# Appendix: Solubility of silica in alkaline baths

**Conventions.** Square brackets denote concentrations, $c^\circ=1$ mol/L and $h=[\mathrm{H^+}]$. The acidity scale is $\mathrm{pH}=-\log_{10}(h/c^\circ)$ at the temperature of the bath. Dissolved silica consists of three monomers: N = $\mathrm{Si(OH)_4}$, M = $\mathrm{SiO(OH)_3^-}$ and D = $\mathrm{SiO_2(OH)_2^{2-}}$. Their equilibria are

$$
K_1=\frac{h[\mathrm M]}{[\mathrm N]},\qquad K_2=\frac{h[\mathrm D]}{[\mathrm M]},\qquad K_w=h[\mathrm{OH^-}],
$$

with $\mathrm pK_i=-\log_{10}(K_i/c^\circ)$ for $i=1,2$ and $\mathrm pK_w=-\log_{10}(K_w/c^{\circ 2})$. These are concentration constants. Temperature, pressure, water activity and activity coefficients are held fixed, so the constants do not change with pH.

## Problem 1. What the solid fixes

Solid silica dissolves by $\mathrm{SiO_2(s)+2H_2O\rightleftharpoons Si(OH)_4}$. The chemical potential of the solid, $\mu_s$, stays constant during dissolution. Show that $[\mathrm N]$ is independent of pH as long as solid is present at equilibrium.

**Solution.** Let $\mu_w$ be the chemical potential of water, and let $\mu_N^\circ$ and $\gamma_N$ be the standard potential and activity coefficient of N. Equilibrium requires

$$
\mu_s+2\mu_w=\mu_N^\circ+RT\ln\frac{\gamma_N[\mathrm N]}{c^\circ}.
$$

Solving for the concentration gives

$$
[\mathrm N]=\frac{c^\circ}{\gamma_N}\exp\!\left(\frac{\mu_s+2\mu_w-\mu_N^\circ}{RT}\right)\equiv S_0 .
$$

The reaction contains no $\mathrm{H^+}$, and every quantity on the right is fixed by the premises. Hence $[\mathrm N]=S_0$ at every pH. When base converts N into anions, the solid dissolves until $[\mathrm N]$ is again $S_0$.

## Problem 2. The total solubility

Find the total dissolved silica $S=[\mathrm N]+[\mathrm M]+[\mathrm D]$ in equilibrium with the solid.

**Solution.** The first deprotonation gives $[\mathrm M]=S_0K_1/h$. The second gives $[\mathrm D]=[\mathrm M]K_2/h=S_0K_1K_2/h^2$. The sum is

$$
\boxed{S=S_0\left(1+\frac{K_1}{h}+\frac{K_1K_2}{h^2}\right)}
$$

Both anion terms grow as $h$ falls, so $S$ rises monotonically with pH.

## Problem 3. The slopes of the solubility curve

Let $n=\mathrm d\log_{10}S/\mathrm d\,\mathrm{pH}$. Find $n$, its limits, and the condition for an intermediate stretch of slope 1.

**Solution.** Since $h=c^\circ 10^{-\mathrm{pH}}$, the term in $1/h$ has logarithmic slope 1 and the term in $1/h^2$ has logarithmic slope 2. Therefore

$$
n=\frac{K_1/h+2K_1K_2/h^2}{1+K_1/h+K_1K_2/h^2}=\frac{[\mathrm M]+2[\mathrm D]}{S}.
$$

The slope is the mean number of negative charges per dissolved silicon atom. It tends to 0 for $h\to\infty$ and to 2 for $h\to0$.

For the middle of the curve, set $t=\ln(\sqrt{K_1K_2}/h)$ and $q=\sqrt{K_1/K_2}$. Then $S/S_0=1+q\,e^{t}+e^{2t}$, and differentiation with respect to $t$ gives

$$
n-1=\frac{2\sinh t}{q+2\cosh t}.
$$

The slope equals 1 at $t=0$, which is $\mathrm{pH}=(\mathrm pK_1+\mathrm pK_2)/2$. There it changes at the rate

$$
\frac{\mathrm dn}{\mathrm d\,\mathrm{pH}}=\frac{2\ln 10}{q+2}.
$$

At any fixed $t$, $n\to1$ as $q\to\infty$. A stretch of slope close to 1 thus requires $K_1\gg K_2$. The asymptotes of slope 0 and 1 cross at $\mathrm{pH}=\mathrm pK_1$, and those of slope 1 and 2 cross at $\mathrm{pH}=\mathrm pK_2$.

## Problem 4. Where the solid runs out

A slurry contains $T$ moles of $\mathrm{SiO_2}$, solid and dissolved together, per litre of liquid, with $T>S_0$. The liquid volume is constant. Up to which pH does the boxed formula apply?

**Solution.** The formula needs solid at equilibrium, hence $S<T$. Setting $S=T$ and multiplying by $h^2/S_0$ gives

$$
(r-1)h^2-K_1h-K_1K_2=0,\qquad r=\frac{T}{S_0}.
$$

The positive root is

$$
h_*=\frac{K_1+\sqrt{K_1^2+4K_1K_2(r-1)}}{2(r-1)} .
$$

Because $S$ falls as $h$ rises, solid remains for $h>h_*$, that is, for $\mathrm{pH}<\mathrm{pH}_*=-\log_{10}(h_*/c^\circ)$. At higher pH all silica is dissolved and the total stays at $T$. The neutral concentration is then $T/(1+K_1/h+K_1K_2/h^2)$, which is less than $S_0$.

## Problem 5. The alkali that dissolution consumes

A fully dissociated base MOH, with a singly charged cation, is the sole added electrolyte. The particles take up no charge at their surface. Find the base concentration $A$ that holds a given pH in equilibrium with solid silica, and its derivative with respect to pH.

**Solution.** Electroneutrality reads $A+h=[\mathrm{OH^-}]+[\mathrm M]+2[\mathrm D]$. With the results of Problem 2,

$$
A=\frac{K_w}{h}-h+S_0\left(\frac{K_1}{h}+\frac{2K_1K_2}{h^2}\right).
$$

A term proportional to $h^{-m}$ acquires the factor $m\ln10$ on differentiation with respect to pH. Thus

$$
\frac{\mathrm dA}{\mathrm d\,\mathrm{pH}}=\ln10\left([\mathrm{OH^-}]+h+[\mathrm M]+4[\mathrm D]\right)>0 .
$$

Each value of $A$ therefore belongs to one pH.

## Problem 6. A colloidal silica slurry at pH 11 and 50 °C

A model slurry holds $T=$ 2000 mmol of $\mathrm{SiO_2}$ per litre of liquid. The assumed parameters at 50 °C are $S_0=$ 3 mmol/L for the silica of these particles, $\mathrm pK_1=$ 9.5, $\mathrm pK_2=$ 12.8 and $\mathrm pK_w=$ 13.3. The premises of Problems 1 to 5 hold.

(a) Find the dissolved silica at pH 11 and the local slope.

(b) Find the base needed to hold this pH.

(c) Suppose instead that the liquid is set to pH 11 before the particles are added, and no base is added afterwards. Find the equilibrium pH.

**Solution.** (a) The ratios in the boxed formula are $K_1/h=$ 31.6 and $K_1K_2/h^2=$ 0.501. They give the following composition.

| Species | Concentration (mmol/L) |
|---|---|
| $\mathrm{Si(OH)_4}$ | 3 |
| $\mathrm{SiO(OH)_3^-}$ | 94.9 |
| $\mathrm{SiO_2(OH)_2^{2-}}$ | 1.50 |
| Total $S$ | 99.4 |

The solubility is 33.1 times that of the neutral species. The dissolved part is 4.97 % of all silica in the slurry. Problem 4 gives $\mathrm{pH}_*=$ 12.22, which lies above pH 11, so solid remains and the formula applies.

The slope is $n=$ 0.985. The point of slope 1 lies at pH 11.15, where $n$ changes by 0.0987 per pH unit. The slurry therefore sits slightly below the centre of the slope-one stretch.

The slopes of Problem 3 and the end of the solid in Problem 4 appear together when the total dissolved silica of this slurry is plotted against pH, with $T=$ 2000 mmol/L, $S_0=$ 3 mmol/L, $\mathrm pK_1=$ 9.5 and $\mathrm pK_2=$ 12.8 held fixed. The curve leaves the level $S_0$ near $\mathrm pK_1$, where the two asymptotes cross, and at pH 11 it runs close to the line of slope 1. At $\mathrm{pH}_*$ the solid is used up and the curve turns flat at $T$, before a stretch of slope 2 can develop.

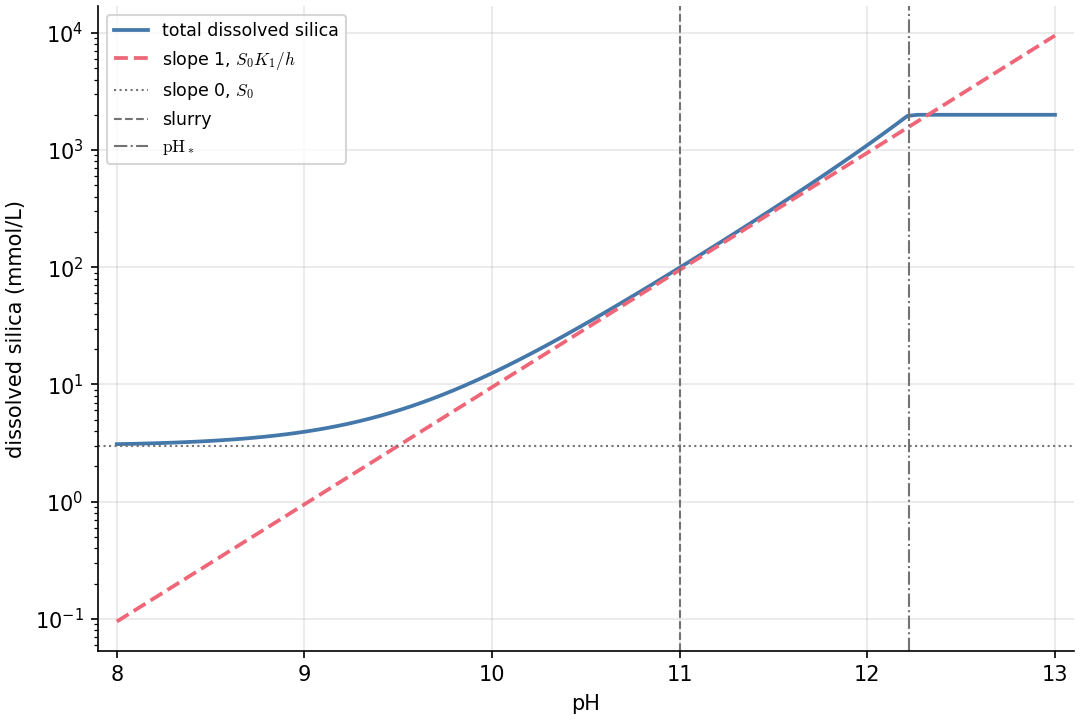

(b) The hydroxide concentration is 5.01 mmol/L. Electroneutrality then gives $A=$ 103 mmol/L, of which 95.1 % balances silicate charge. Holding the pH thus takes 20.5 times the base that sets the same pH in a silica-free liquid. The derivative from Problem 5 is 244 mmol/L per pH unit.

(c) The silica-free liquid contains the base concentration $A_0=K_w/h-h=$ 5.01 mmol/L, evaluated at pH 11. This amount is conserved while silica dissolves. Setting $A=A_0$ in Problem 5 and multiplying by $h^2$ gives the condition for the final $h$:

$$
h^3+A_0h^2-(K_w+S_0K_1)h-2S_0K_1K_2=0 .
$$

Its positive root corresponds to pH 9.70. The dissolved silica is then 7.76 mmol/L instead of 99.4 mmol/L. Dissolution converts hydroxide into silicate charge and lowers the pH, which in turn lowers the solubility. The value in (a) is reached when the base concentration found in (b) is supplied.